**Saturation efficiency of a rising carrier bubble**

A bubbler delivers precursor by passing carrier gas through the liquid. Each bubble enters without precursor, collects vapour through its surface and releases its contents above the liquid. The fraction of the saturated vapour concentration reached at the end of the rise is

θ = 1 − exp(−3kH/(aU)).

Here a is the bubble radius, U its rise speed relative to the vessel, H the vertical distance it travels through the liquid, and k the gas-side mass-transfer coefficient. The derivation balances the precursor in one bubble and then replaces time by distance.

**1. Premises and conventions**

Concentrations are molar amounts per volume of gas. The symbol c denotes the precursor concentration averaged over the bubble volume, and t is the time since release.

(P1) The bubble is a sphere of fixed radius a. It rises vertically at constant speed U, without merging or breaking up.

(P2) The carrier enters free of precursor, so c = 0 at t = 0. The carrier neither dissolves in the liquid nor reacts with the precursor.

(P3) The liquid is pure precursor at uniform, constant temperature T, and the gas has the same temperature. The gas is ideal. At the bubble surface the vapour is in equilibrium with the liquid at its vapour pressure p_v, and the effects of surface curvature and liquid pressure on p_v are omitted.

(P4) The vapour is dilute. If y is the mole fraction of precursor, 1 − y is replaced by 1 in the volume balance and in the surface flux.

(P5) The molar flux from the surface into the gas is k(c_s − c), where c_s is the concentration at the surface. This relation defines k, which has the unit of a speed. Its value is constant during the rise.

Premise P3 and the ideal gas law fix the surface concentration:

c_s = p_v/(RT),

where R is the gas constant. Because T is constant, c_s is constant too. The fractional saturation is defined as θ = c/c_s, so θ = 0 for pure carrier and θ = 1 for saturated gas.

Premise P4 serves two purposes. First, at fixed pressure and temperature a fixed amount of carrier occupies a volume proportional to 1/(1 − y). Replacing 1 − y by 1 removes the growth caused by the added vapour, as the fixed radius requires. Second, the carrier does not cross the surface, so the total molar flux there equals the precursor flux J. This total flux carries the precursor fraction y with it, in addition to the diffusive flux J_d:

J = J_d + yJ, hence J = J_d/(1 − y).

Replacing 1 − y by 1 gives J = J_d, and the flux needs no correction for bulk flow.

**2. Precursor balance for one bubble**

The volume and surface area of the sphere are

V = (4/3)πa³ and A = 4πa².

The bubble contains the precursor amount Vc. No reaction creates or consumes precursor, so this amount changes through the surface flux:

d(Vc)/dt = A k (c_s − c).

The flux is positive into the bubble when c < c_s. Since a is fixed, V is constant and can be taken outside the derivative:

V dc/dt = A k (c_s − c).

The ratio of area to volume is

A/V = 4πa²/((4/3)πa³) = 3/a.

Dividing the balance by V therefore gives

dc/dt = (3k/a)(c_s − c).

The factor 3 comes from the sphere's area-to-volume ratio. Dividing by the constant c_s yields the equation for the fractional saturation:

dθ/dt = (3k/a)(1 − θ), with θ = 0 at t = 0.

**3. Solution in time**

Let the remaining deficit be δ = 1 − θ. Then dδ/dt = −dθ/dt, and the equation becomes

dδ/dt = −(3k/a)δ, with δ = 1 at t = 0.

Multiply by exp(3kt/a) and collect the terms into one derivative:

d/dt [δ exp(3kt/a)] = 0.

The bracket is constant, and its initial value is 1. Hence

δ = exp(−3kt/a),

θ(t) = 1 − exp(−3kt/a).

Substitution confirms the result. The derivative of θ is (3k/a)exp(−3kt/a), which equals (3k/a)(1 − θ), and θ(0) = 0.

**4. From time to liquid depth**

At constant speed the bubble reaches the liquid surface after the time

t_H = H/U.

Inserting this time gives the saturation at the end of the rise:

θ = 1 − exp(−N), with N = 3kH/(aU).

The number N is dimensionless, because k/U is a ratio of speeds and H/a is a ratio of lengths. This is the stated result, valid under premises P1 to P5.

An integral of the flux provides a check on the amount. The precursor received during the rise is

∫₀^(H/U) A k c_s exp(−3kt/a) dt = A k c_s (a/(3k)) [1 − exp(−N)].

Since Aa/3 = V, the right side equals V c_s θ, which is the amount present in the bubble at the surface.

**5. Consequences for a bubbler**

*Transfer length.* Define

L = aU/(3k).

Then N = H/L and the deficit is exp(−H/L). Each additional depth L divides the deficit by e. Doubling the depth squares the deficit, because exp(−2H/L) = [exp(−H/L)]².

*Depth for a required saturation.* For a target θ* between 0 and 1, solving exp(−H*/L) = 1 − θ* gives

H* = L ln[1/(1 − θ*)].

*Sensitivity to liquid level.* With a, U and k fixed, N is proportional to H. The relative change of θ per relative change of H is

S = (H/θ)(dθ/dH) = N exp(−N)/(1 − exp(−N)) = N/(exp(N) − 1).

For N > 0, exp(N) > 1 + N, so S is less than 1. Its derivative has the sign of exp(N)(1 − N) − 1. This is negative because exp(−N) > 1 − N. A larger N therefore makes the delivered concentration less sensitive to the liquid level.

*Precursor per mole of carrier.* Let p₀ be the pressure above the liquid. In the dilute limit the carrier concentration in a bubble at the surface is p₀/(RT), and the precursor concentration is θp_v/(RT). Their ratio is

x = θp_v/p₀.

This is the molar ratio of precursor to carrier in the gas leaving the liquid.

**6. Bounds when the bubble expands**

The pressure in the liquid falls as the bubble rises. Premise P1 omits the resulting expansion. Its effect can be bounded by relaxing the fixed radius while keeping U, k and the other premises.

Let ρ be the constant liquid density and g the acceleration of gravity. With capillary pressure omitted, the bubble pressure is p₀ + ρgH at release and p₀ at the surface. Define

β = ρgH/p₀.

For a fixed amount of carrier at constant temperature, pressure times volume is constant in the dilute limit. If V₀ and a are now the volume and radius at release, and V₁ and a₁ those at the surface, then

V₁/V₀ = 1 + β and a₁/a = (1 + β)^(1/3).

Let b(t) be the current radius and m(t) the precursor amount. The balance is

dm/dt = f(b, m), where f(b, m) = 4πb²k c_s − 3km/b.

At m = 0 the right side is positive, so m does not become negative. For m ≥ 0 and fixed m, f increases with b, since the gain grows with b and the loss term shrinks.

Compare m with the amount m₀ in a bubble whose radius stays at a. Both amounts start at zero. Their difference D = m − m₀ obeys

dD/dt = [f(b, m) − f(a, m)] − (3k/a)D.

The bracket is nonnegative because b ≥ a. Multiplication by exp(3kt/a) and integration from D = 0 give D ≥ 0, so m ≥ m₀. The same argument with the constant radius a₁ ≥ b gives m ≤ m₁, where m₁ is the amount in a bubble of that radius.

Sections 2 to 4 supply both comparison amounts at the liquid surface:

m₀ = V₀c_s[1 − exp(−N)],

m₁ = V₁c_s[1 − exp(−N/(1 + β)^(1/3))].

The expanding bubble has volume V₁ there. Dividing its precursor amount by V₁c_s gives

[1 − exp(−N)]/(1 + β) ≤ θ_exp ≤ 1 − exp(−N/(1 + β)^(1/3)).

Here N uses the release radius a. For β > 0 the upper bound lies below 1 − exp(−N). Under these premises, the fixed-radius formula with the release radius therefore overestimates the saturation of the expanding bubble.

**7. Numerical illustration: hydrogen bubbles in trichlorosilane**

Consider a model bubbler in which hydrogen rises through cooled liquid trichlorosilane, SiHCl₃. The pressure above the liquid is p₀ = 50 kPa, the temperature is T = 220 K, and the rise distance is H = 30 mm. The following parameters are assumed, so the results belong to the model:

- bubble radius at release: a = 4 mm
- rise speed: U = 0.25 m/s
- gas-side mass-transfer coefficient: k = 0.03 m/s
- vapour pressure: p_v = 1.5 kPa
- liquid density: ρ = 1500 kg/m³

*Saturation.* The rise takes H/U = 120 ms. The transfer length is

L = aU/(3k) = 11.1 mm,

and therefore

N = H/L = 2.70,

θ = 1 − exp(−N) = 0.9328.

The bubble leaves with 93.3 % of the saturated concentration.

*Concentration and delivery.* The saturated concentration is c_s = p_v/(RT) = 0.820 mol/m³, so the bubble reaches c = 0.765 mol/m³. The molar ratio of precursor to carrier is x = θp_v/p₀ = 2.80 %.

*Diluteness.* The largest precursor mole fraction at the bubble surface is p_v/p₀ = 3 %. The factor 1/(1 − y), which premise P4 replaces by 1, then exceeds 1 by 3.09 %.

*Expansion.* With g = 9.81 m/s², the pressure ratio is β = ρgH/p₀ = 0.883 %. The bounds of section 6 become

0.9246 ≤ θ_exp ≤ 0.9323.

*Liquid level.* If the rise distance falls to 20 mm while a, U and k stay the same, the fixed-radius saturation becomes 0.8347. The precursor delivered per mole of carrier is then 89.5 % of its previous value. To reach a saturation of 0.99, the model needs a rise distance of

H* = L ln[1/(1 − θ*)] = 51.2 mm.

The rise distance H is varied in the plot of the fixed-radius saturation θ, while a = 4 mm, U = 0.25 m/s and k = 0.03 m/s are held fixed. The curve flattens as H grows: going from 20 mm to 30 mm raises θ by more than the longer step from 30 mm to H*.

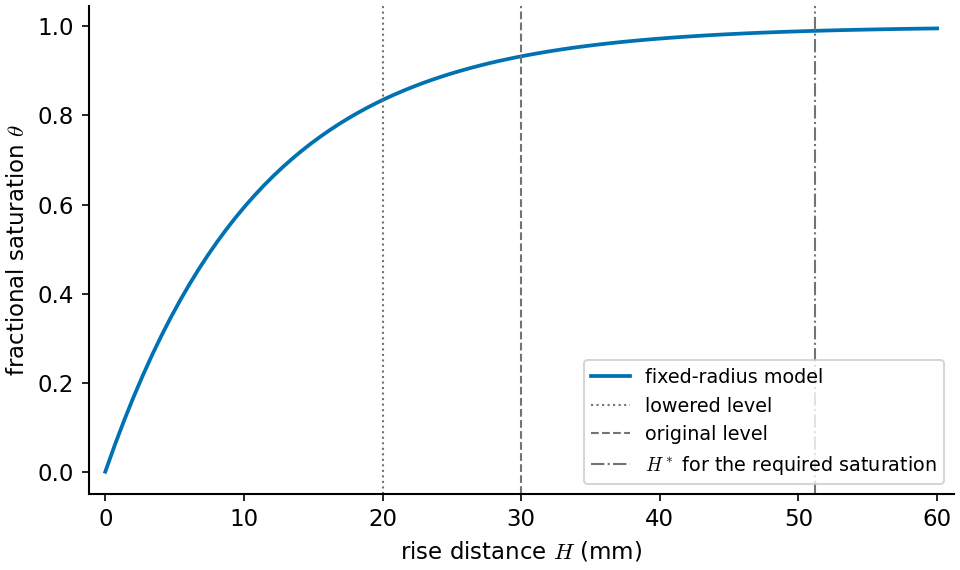

